At 0.90 V against the reversible hydrogen electrode (RHE), the two field-energy curves in Fig. 1a meet at zero where the bare metal is uncharged, but they pass through this point with different slopes. Each slope gives the charge that the electrode takes up when oxygen adsorbs. We obtained the energies from a continuum model of a gold-like electrode, in which adsorbed O₂ is a fixed dipole with its negative end towards the solution. Raising the pH by one unit at fixed RHE potential lowers the electrode potential $U$ on the standard hydrogen scale by $kT\ln10/e=59.2$ mV, where $kT$ is the thermal energy and $e$ the elementary charge. The adsorption free energy $G_{\rm ads}$ and the metal charge are both derivatives of one grand potential, the first with respect to the number of adsorbates and the second, apart from its sign, with respect to $U$. Their cross-derivatives must therefore agree, which gives

$$
\left(\frac{dG_{\rm ads}}{d\,\mathrm{pH}}\right)_{U_{\rm RHE}}=-\delta\,kT\ln10 ,
$$

where $\delta$ is the number of electrons that flow onto the metal per adsorbed molecule at constant potential. In 100 mM salt the energy falls from about 30 to −34 meV over eight pH units, or 8.0 meV per unit, and division by 59.2 meV gives $\delta\approx0.135$. The black circles in Fig. 1b, calculated from the metal charge before and after adsorption, lie close to this value throughout. In 1 mM salt the same estimate, from about 17 to −21 meV, gives 0.080, but here it is only an average: the red squares lie below it in the middle of the range and above it at both ends, as the changing steepness of the red curve in Fig. 1a requires. These electrons are not transferred to O₂. They remain on the metal and are balanced by ions in the solution.

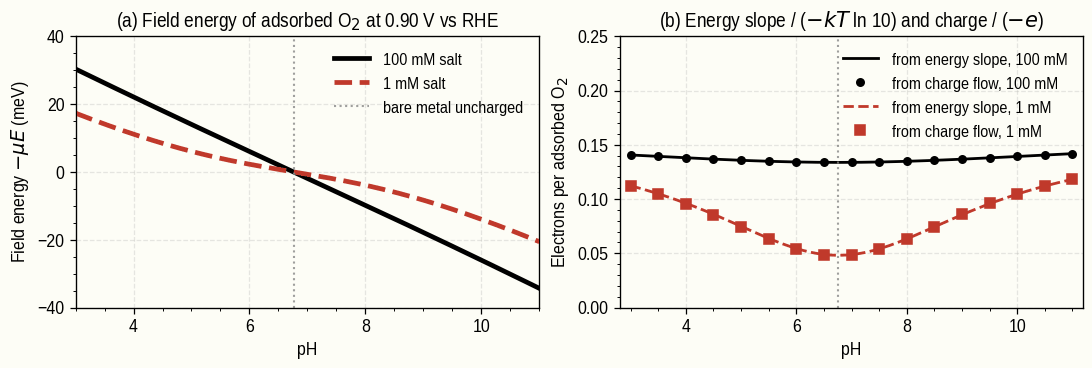

**Figure 1. Adsorption energy and charge flow for O₂ on a model electrode at 0.90 V vs RHE and 298 K.** (a) Energy $-\mu E$ of the O₂ dipole $\mu$ in the interfacial field $E$, for total salt concentrations of 100 mM (black, solid) and 1 mM (red, dashed). (b) Electrons drawn onto the metal per adsorbed O₂, obtained in two ways. Lines: slope of the energy in (a) with respect to pH, divided by $-kT\ln10$. Symbols: change in metal charge on adding 0.01 molecules per nm² at constant potential, divided by $-e$ and by the number of molecules. Dotted lines mark the pH at which the bare metal is uncharged. The model combines a compact layer (thickness 0.30 nm, relative permittivity 6) with a mean-field diffuse layer of point ions. The dipole, $-0.05\,e\,$nm, and the potential of zero charge, 0.50 V on the standard hydrogen scale and independent of pH, are assumed inputs.

The dip in the red data locates the potential of zero charge and also measures the interfacial capacitance there. If the whole change in potential fell across the compact layer, of thickness $d$, each molecule would draw $|\mu|/(ed)=0.05/0.30\approx0.167$ electrons. The ratio of a plotted value to this limit is the fraction of a small potential change that actually reaches the dipole. At the bottom of the dip the fraction is less than one third; the rest of the change falls across the diffuse layer, where few ions are available to screen a weakly charged metal. Multiplying the fraction by the compact-layer capacitance, 17.7 µF cm⁻², gives the total differential capacitance, about 5 µF cm⁻² at the minimum. Away from the dotted line, counter-ions gather at the surface, the diffuse layer becomes easier to charge, and the red data rise towards the black. The rise is the same on both sides because the capacitance depends on the magnitude of the metal charge, not its sign. The field energy does change sign, and where it vanishes $\delta$ remains finite: a dipole that gains no energy from the field still draws charge from the circuit. The relation thus connects two experiments, adsorption free energies measured at a series of pH values and the charge passed when O₂ is admitted at constant potential, provided that the current from oxygen reduction can be separated. The agreement of lines and symbols in Fig. 1b shows that the model is thermodynamically consistent; it does not test the model against real gold. In an experiment, a mismatch would itself be informative. If the potential of zero charge fell by 10 mV per pH unit, the electrode potential measured from it would change by only 49.2 mV per unit, not 59.2 mV. At every pH, the electron number inferred from the energy slope would then be $10/59.2$, or 17%, smaller than the number obtained from the charge passed at that same pH. Both numbers are proportional to the dipole and to the capacitance at that pH, so within this model their ratio would reveal the drift without prior knowledge of either.